Title: Does a K-edge XMCD signal measure spin or orbital polarisation?

QUESTION

I am modelling the magnetic electrode of a memory stack, a bcc Fe layer magnetised along its normal, at the Fe K edge. The difference between the two circular polarisations comes out derivative-like: a positive lobe above the Fermi level, then a negative one. I have three questions.

1. What does the integral of this difference over energy measure, with the right sign and prefactor?
2. What does the signal at a single energy mean?
3. Can I extract a spin moment from it, and would the signal survive if I switched off spin–orbit coupling in the valence states?

I would like to see the result derived in two different ways, so that I know which assumptions matter.

ANSWER

The integral measures the orbital polarisation of the p shell on the absorbing atom:

∫(μ₊ − μ₋)dE / ∫(μ₊ + μ₋ + μ₀)dE = −⟨Lz⟩ / n_h   (1)

At one energy, μ₊ − μ₋ is proportional to the density of empty p states with m = +1 minus that with m = −1. The three integrated intensities do not determine the spin moment. For collinear magnetism the signal vanishes when the valence spin–orbit coupling is zero.

CONVENTIONS

The z axis is the layer normal. Circular light travels along +z, and its field varies as e exp(−iωt) in the absorption term. The polarisation vectors are

e₊ = −(x̂ + iŷ)/√2,  e₋ = (x̂ − iŷ)/√2,  e₀ = ẑ.

Light with e₊ raises m by one and light with e₋ lowers it by one. The third spectrum, μ₀, needs light travelling in the plane with its field along z.

Lz is the orbital angular momentum of the p electrons on the absorbing atom divided by ħ, so it is a pure number. n_h is the number of holes among the six p spin-orbitals of that atom. Each μ is the 1s → p part of the absorption in the electric dipole approximation, divided by the photon energy. K is the prefactor common to the three polarisations. The arrows ↑ and ↓ mean electron spin along +z and −z.

The p shell consists of the orbitals f(r)Y₁ₘ, with one normalised radial function f for the whole energy range. R is the radial integral of r between the 1s function and f.

FIRST DERIVATION: GOLDEN RULE, ONE ELECTRON AT A TIME

Take independent electrons whose states φₙ, with energies Eₙ, are the same before and after the absorption. The energy E is the photon energy plus the 1s energy, which is the same for both spins. For polarisation q = +1, 0 or −1, Fermi's golden rule gives

μ_q(E) = K Σσ Σₙ(empty) |⟨φₙ| e_q·r |1s,σ⟩|² δ(E − Eₙ).

Step 1, the angular integral. The operators are

e₊·r = −r sinθ exp(iφ)/√2,  e₋·r = r sinθ exp(−iφ)/√2,  e₀·r = r cosθ.

The 1s state has the angular part Y₀₀ = 1/√(4π). The integral over φ contains exp[i(q − m)φ], so it vanishes unless m = q. For m = q = +1, with Y₁₁ = −√(3/8π) sinθ exp(iφ), what remains is

√(3/8π) · (1/√2) · (1/√(4π)) · 2π · ∫sin³θ dθ = (√3/8π) · 2π · (4/3) = 1/√3.

The case q = −1 has the same θ integral. For q = 0,

√(3/4π) · (1/√(4π)) · 2π · ∫cos²θ sinθ dθ = (√3/4π) · 2π · (2/3) = 1/√3.

All three polarisations therefore have the same strength. Within the p shell,

e_q·r |1s,σ⟩ = d |q,σ⟩,  d = R/√3.

The spin σ is unchanged because the dipole operator does not act on spin.

Step 2, the spectrum at each energy. Inserting this in the golden rule gives

μ_q(E) = K d² h_q(E),  h_q(E) = Σσ Σₙ(empty) |⟨q,σ|φₙ⟩|² δ(E − Eₙ).

Here h_q(E) is the density of empty p states with m = q. Subtracting two spectra gives the local statement:

μ₊(E) − μ₋(E) = K d² [h₊(E) − h₋(E)].   (2)

Step 3, the integral. The states φₙ form a complete set, so for every m and σ

Σₙ |⟨m,σ|φₙ⟩|² = 1.

Splitting the sum into occupied and empty states and adding the two spins gives

∫h_m(E)dE = 2 − n_m,

where n_m is the number of p electrons with that m. Since Lz is diagonal in m, ⟨Lz⟩ = n₊ − n₋. Hence

∫(μ₊ − μ₋)dE = K d² [(2 − n₊) − (2 − n₋)] = −K d² ⟨Lz⟩,

∫(μ₊ + μ₋ + μ₀)dE = K d² (6 − n₊ − n₋ − n₀) = K d² n_h.

The quotient is (1). The minus sign arises because absorption counts holes while Lz counts electrons.

Step 4, no valence spin–orbit coupling. Let the magnetism be collinear along z, and let no magnetic field act on the orbital motion. Without spin–orbit coupling each spin has its own real Hamiltonian. If φ is an eigenfunction, so is φ*, with the same energy and spin. Because Y₁ₘ* = (−1)^m Y₁,₋ₘ,

|⟨m,σ|φ*⟩| = |⟨−m,σ|φ⟩|.

Complex conjugation turns an orthonormal basis of each energy level into another such basis. Summed over the level, the weights of m = +1 and m = −1 are therefore equal. Thus h₊(E) = h₋(E), and the difference (2) vanishes at every energy.

SECOND DERIVATION: CLOSURE FOR THE MANY-ELECTRON STATE

This route uses no one-electron final states and no spherical harmonics. Let |g⟩ be the interacting ground state with a full 1s shell. Use real p orbitals of the form x_j times a function of r, with j = x, y, z. Reflection symmetry gives

⟨p_j| x_i |1s⟩ = d δ_ij,

with the same d for the three directions by rotation symmetry. The operator p†_jσ creates a p electron and s_σ removes a 1s electron. The 1s → p part of the dipole operator is

D_e = d Σ_jσ e_j p†_jσ s_σ.

Step 1, closure. The spectrum contains |⟨f|D_e|g⟩|² for each final state f. Integrating over all energies removes the delta functions, and completeness of the final states leaves

∫μ_e dE = K ⟨g| D_e† D_e |g⟩.

Step 2, removing the core. The product D_e†D_e contains s†_σ p_iσ p†_jσ' s_σ'. Moving s_σ' to the left past two p operators changes the sign twice, so this equals s†_σ s_σ' p_iσ p†_jσ'. In a full 1s shell, s†_σ s_σ' gives 1 for σ = σ' and 0 otherwise. Therefore

∫μ_e dE = K d² Σ_ij e_i* e_j H_ij,  H_ij = Σσ ⟨g| p_iσ p†_jσ |g⟩.

H is the 3 × 3 hole matrix of the p shell, summed over spin.

Step 3, the polarisations. Inserting the vectors gives

e₊: ½[H_xx + H_yy + i(H_xy − H_yx)],
e₋: ½[H_xx + H_yy − i(H_xy − H_yx)],
e₀: H_zz.

The sum of the three is the trace of H, which is n_h. The difference of the first two is i(H_xy − H_yx).

Step 4, identifying the angular momentum. Apply Lz = −i(x∂/∂y − y∂/∂x) to the real orbitals. The radial factor is unaffected, so Lz p_x = i p_y and Lz p_y = −i p_x, while Lz p_z = 0. For the whole shell,

Lz = i Σσ (p†_yσ p_xσ − p†_xσ p_yσ).

For different orbitals the fermion operators anticommute, so H_xy = −Σσ⟨p†_yσ p_xσ⟩ and H_yx = −Σσ⟨p†_xσ p_yσ⟩. Then

i(H_xy − H_yx) = −i Σσ ⟨p†_yσ p_xσ − p†_xσ p_yσ⟩ = −⟨Lz⟩.

Dividing by the trace n_h gives (1) again. In this form the dichroism is the antisymmetric part of the hole matrix.

Step 5, no valence spin–orbit coupling. Under the collinear, field-free conditions stated above, the many-electron Hamiltonian is real in a basis of real orbitals and conserves the z component of spin. Let the ground state be non-degenerate for its value of that component. It can then be chosen real, which makes H real. Since H is also Hermitian, H_xy = H_yx and the integrated dichroism is zero.

WHY THERE IS NO SPIN SUM RULE

The 1s shell has l = 0, so its spin–orbit energy l·s is zero and there is one edge, not a split pair. The integrated intensities are K d² Σσ h_qσ, where h_qσ is the number of holes with m = q and spin σ. Both spins enter with equal weight.

Now transfer a hole from ↑ to ↓ at fixed m. The spin of the p shell changes, but all three integrated intensities stay the same. No function of these intensities can therefore return the spin moment. Spin influences the spectrum through the states themselves, as the next section shows.

WHERE A DERIVATIVE-LIKE SHAPE CAN COME FROM

Consider a model of a p shell on a cubic site. Without spin–orbit coupling, the three orbitals have the same density of states ρ↑(E) for spin up, and the same ρ↓(E) for spin down. Each orbital has the same set of levels ε, and the levels do not mix orbitals. Add V = ζ l·s, with l and s in units of ħ, and keep the first order in ζ.

The Green function changes by G₀VG₀. Since G₀ is diagonal in spin and m, the spin-flip part of V drops out of the diagonal elements. What remains is ζmσ G₀², with σ = ±½. For a level ε, G₀ = 1/(E − ε), so G₀² = −dG₀/dE. The density with quantum numbers m and σ becomes

ρσ(E) − ζmσ dρσ/dE.

This is a rigid shift of the density by ζmσ to first order. Taking m = +1 minus m = −1 and adding the spins gives, above the Fermi level E_F,

h₊(E) − h₋(E) = −ζ d/dE [ρ↑(E) − ρ↓(E)].   (3)

In this model the dichroism is the energy derivative of the spin polarisation of the p states. It needs both a spin–orbit coupling and a spin polarisation that varies with energy. Integrating (3) from E_F to the top of the band gives

∫(h₊ − h₋)dE = ζ [ρ↑(E_F) − ρ↓(E_F)] = −⟨Lz⟩.   (4)

So a spectrum with two lobes of equal area means zero net ⟨Lz⟩, although the empty states are orbitally polarised at individual energies.

For numbers, take Gaussian densities of unit area and set E_F = 0. All parameters are assumed and describe the model, not iron:

standard deviation w = 4 eV
mean centre E_c = 3 eV
exchange splitting Δ = 0.4 eV, with ↑ centred at E_c − Δ/2 and ↓ at E_c + Δ/2
spin–orbit parameter ζ = 50 meV

The difference (3) is positive from the Fermi level to 7.00 eV and negative above, which is the sequence of lobes you describe. The areas, in states per atom, are:

positive lobe: 5.84 × 10⁻⁴
negative lobe: −3.02 × 10⁻⁴
sum: 2.82 × 10⁻⁴

By (4), ⟨Lz⟩ = −2.82 × 10⁻⁴. The number of holes follows from the Gaussian areas above E_F:

n_h = (3/2)[2 + erf(E↑/(w√2)) + erf(E↓/(w√2))] = 4.64,

where E↑ and E↓ are the two centres. The ratio in (1) is then 6.08 × 10⁻⁵.

Where you stop the integration matters. Up to an energy E₁ the integral of (3) is ζ times the spin polarisation at E_F minus that at E₁. Stopping at the sign change in this model would give 2.07 times the full integral, and so the wrong ⟨Lz⟩.

The plot below shows the integral of (3) from E_F to E₁, divided by the full integral, for w = 4 eV, E_c = 3 eV and Δ = 0.4 eV; ζ cancels in this ratio. The curve peaks at the sign change and approaches 1 only when E₁ has passed most of the negative lobe.

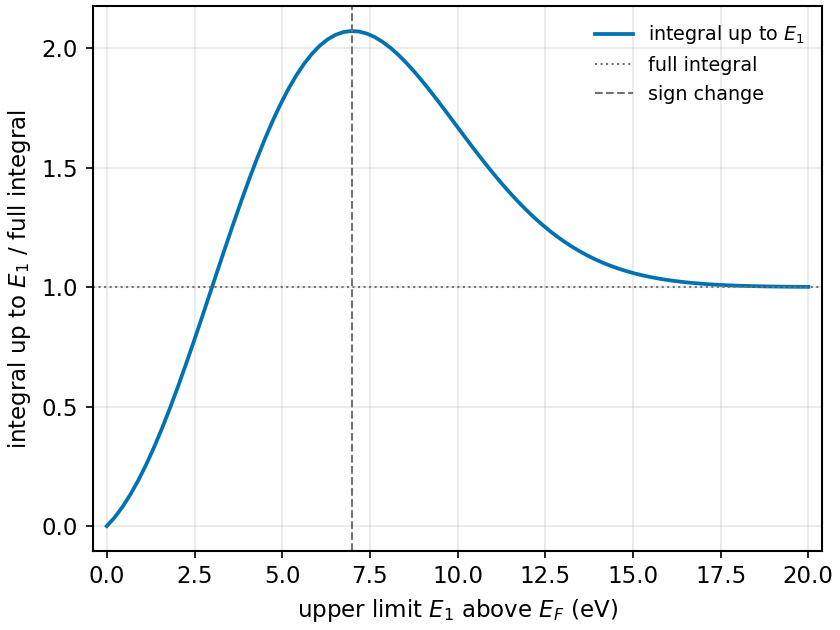

WHAT EACH ROUTE ASSUMES

Both routes assume:
– electric dipole transitions from a full 1s shell;
– one p radial function, so that d is the same for all final states;
– spectra divided by the photon energy, with the same prefactor K for all polarisations;
– for (1), integration over all the p holes counted in n_h.

The first route also assumes:
– independent electrons;
– one-electron states that do not change when the core hole appears.

In return, it gives the energy-resolved statement (2). In a limited energy window it still gives the orbital polarisation of the empty states there, but the step from holes to ⟨Lz⟩ needs the full range.

The second route also assumes:
– a complete set of final states, all included in the integral.

It allows the electrons to interact with each other and with the core hole, because closure holds for the eigenstates of any final-state Hamiltonian. In return, it says nothing about the shape of the spectrum. The quantities ⟨Lz⟩ and n_h it delivers belong to the ground state, before the core hole exists.

The vanishing of the signal needs further premises in both routes: collinear magnetism, no magnetic field acting on the orbital motion, and no valence spin–orbit coupling. The second route adds the non-degeneracy stated in its Step 5. Formulas (3) and (4) rest on the cubic-site model and on first order in ζ.

For your electrode, then: integrate the difference over the whole p band, divide by the sum of the three spectra, and reverse the sign to obtain ⟨Lz⟩ per p hole. As the electron charge is negative, the orbital magnetic moment of the p shell along z is −μ_B⟨Lz⟩. A positive integral therefore means a p orbital moment along +z.